# Moving the charge, moving the flat band

**Student:** My capacitor has its gate at $x=0$, an Al₂O₃ film up to $x=d$, and silicon beyond. A sheet of negative charge sits at the silicon face of the film. Shouldn't negative charge lower the flat-band voltage?

**Lecturer:** It raises it. At flat band the silicon is neutral and free of field, so the charge that balances the sheet must sit on the gate. That gate charge is positive. The field in the oxide therefore points from gate to silicon, and the gate side is at the higher potential.

**Student:** That gives me a sign. Where does the position of the charge come in?

**Lecturer:** Take a planar film of uniform permittivity $\varepsilon$, with a charge density $\rho(x)$ that does not depend on the gate voltage. Count the interface sheet as part of $\rho$, just inside $x=d$. Voltages are gate relative to silicon, and $E$ is positive towards the silicon. Gauss's law, applied from $x$ to the field-free silicon, gives

$$\varepsilon E(x)=-\int_x^d\rho(x')\,dx'.$$

The potential drop across the oxide is $\int_0^d E\,dx$. In that double integral, the charge at $x'$ is counted for every $x$ from 0 to $x'$, so it carries the weight $x'$:

$$V_{FB}=\phi_{ms}-\frac1\varepsilon\int_0^d x\,\rho(x)\,dx.$$

Here $\phi_{ms}$ is the work function of the gate minus that of the silicon, divided by the elementary charge $e$. I assume no further dipoles at the interfaces.

**Student:** And for my sheet?

**Lecturer:** Let it hold $N$ negative elementary charges per area. All of it sits at $x=d$, so

$$\Delta V\equiv V_{FB}-\phi_{ms}=\frac{eNd}{\varepsilon}.$$

Take a model film with $d=$ 20 nm, an assumed relative permittivity of 9, and $N=$ 3 × 10¹² cm⁻². Then $\Delta V=$ +1.21 V. Now change one thing at a time, each time starting from this capacitor. The gate, the silicon and the negative charge per area stay the same, and $\phi_{ms}$ is held fixed. Every change in $\Delta V$ is then an equal change in $V_{FB}$. Predict first, calculate second.

## Change 1: a thicker film

**Student:** I make the film 30 nm thick and leave the sheet at the silicon face. The charge is the same, so why should the voltage move?

**Lecturer:** The same charge fixes the field, not the voltage. The gate still carries $+eN$ per area, so the field is still $eN/\varepsilon$. It now acts over a path half as long again. The shift must grow by half, in the positive direction.

**Student:** Putting the new thickness into $eNd/\varepsilon$ gives +1.81 V. So $V_{FB}$ rises by 0.603 V.

## Change 2: the same charge, spread out

**Student:** Back to the first film. I spread the negative charge evenly from gate to silicon. The gate still carries $+eN$, so by your own argument the field is the same and nothing moves.

**Lecturer:** The gate charge fixes the field at the gate. Further in, you have passed part of the negative charge, and fewer field lines remain. The field falls linearly from $eN/\varepsilon$ to zero at the silicon. Its average is half the old value, so the shift stays positive but halves.

**Student:** Let me check with the moment. The density is $\rho=-eN/d$, so

$$\Delta V=\frac{1}{\varepsilon}\,\frac{eN}{d}\int_0^d x\,dx=\frac{eNd}{2\varepsilon}.$$

That is +0.603 V, and $V_{FB}$ falls by 0.603 V.

## Change 3: an interlayer behind the charge

**Student:** Now I restore the sheet and slip a charge-free oxide layer between it and the silicon. The layer is 2 nm thick, with an assumed relative permittivity of 4. The total capacitance drops. The shift is charge over capacitance, so it must grow.

**Lecturer:** Which capacitance? Ask where the field is. Between the sheet and the silicon there is no charge, and the silicon is free of field. By Gauss's law the interlayer is free of field too, so it adds no voltage. I predict no change at all.

**Student:** But your formula assumed one permittivity.

**Lecturer:** Then repeat the derivation with $\varepsilon(x)$. Gauss's law now gives $\varepsilon(x)E(x)$, and the weight $x/\varepsilon$ becomes an integral. For an interlayer of thickness $t$,

$$\Delta V=-\int_0^{d+t}\rho(x)\left[\int_0^x\frac{dx'}{\varepsilon(x')}\right]dx.$$

The sheet is still at $x=d$, where the bracket equals $d/\varepsilon$. The shift remains +1.21 V.

**Student:** So what does my charge over total capacitance describe?

**Lecturer:** A sheet on the other face of the interlayer, against the silicon. With $\varepsilon_i$ the permittivity of the interlayer, the shift is then

$$\Delta V=eN\left(\frac d\varepsilon+\frac t{\varepsilon_i}\right),$$

which is +1.48 V. Moving the sheet across the interlayer raises $V_{FB}$ by 0.271 V, while the total capacitance of the insulator stays the same.

## Change 4: make the film neutral

**Student:** Then I'll remove the shift altogether. I take the first capacitor and add a positive sheet of equal size, 5 nm from the gate. The film is neutral, so $\Delta V$ must be zero.

**Lecturer:** Neutrality removes the charge on the gate, and with it the field between the gate and the positive sheet. It does not remove the field between the two sheets. That field is still $eN/\varepsilon$ and still points towards the silicon. It spans three quarters of the film, so three quarters of the shift survives.

**Student:** With the positive sheet at $x_p$, the moment gives

$$\Delta V=-\frac{1}{\varepsilon}\left(eNx_p-eNd\right)=\frac{eN(d-x_p)}{\varepsilon}.$$

That is +0.905 V. So $V_{FB}$ falls by 0.302 V, and the film is neutral but still shifts the curve.

The position $x/d$ runs from the gate at 0 to the silicon face at 1, and I plot the potential relative to that face for three charge distributions, with $d=$ 20 nm, relative permittivity 9, $N=$ 3 × 10¹² cm⁻² and, for the pair, $x_p=$ 5 nm. The height of each curve at the gate is its $\Delta V$. The spread charge starts with the slope of the single sheet and flattens towards the silicon, while the neutral pair is flat up to the positive sheet and then follows the single-sheet line.

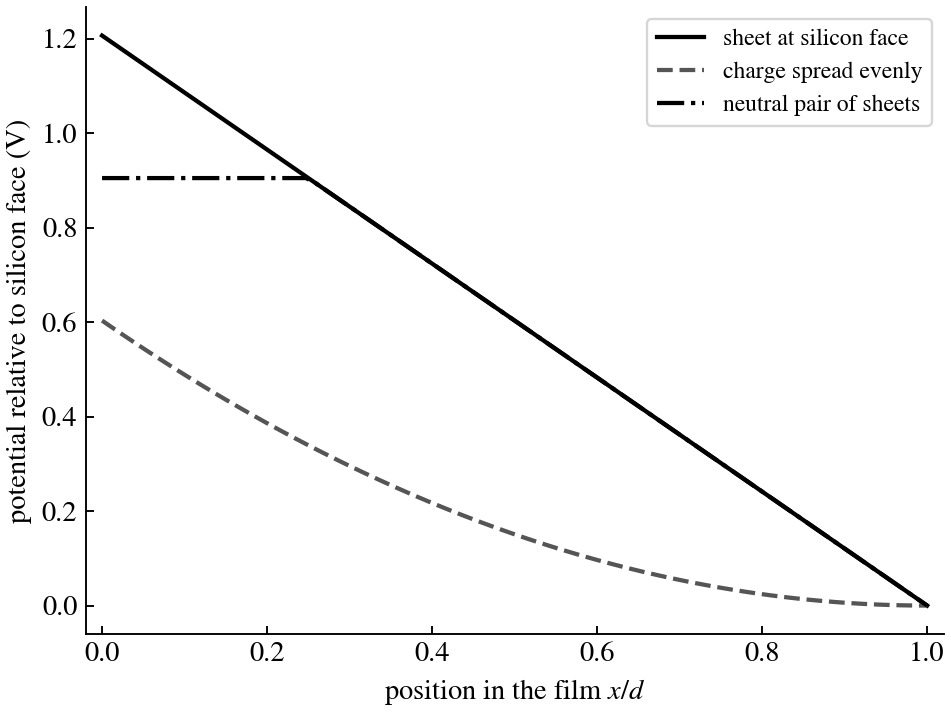

**Lecturer:** Now slide the positive sheet to each end and predict again.

**Student:** At the gate face, $x_p=0$. The two sheets are the full film apart, and the shift is the original +1.21 V. The added charge has no effect there. At the silicon face, $x_p=d$. The sheets coincide, no field is left, and $\Delta V=0$.

**Lecturer:** So a zero $\Delta V$ tells you that the first moment of the charge vanishes, and a neutral film tells you that its total vanishes. Your pair of sheets shows that the second does not imply the first.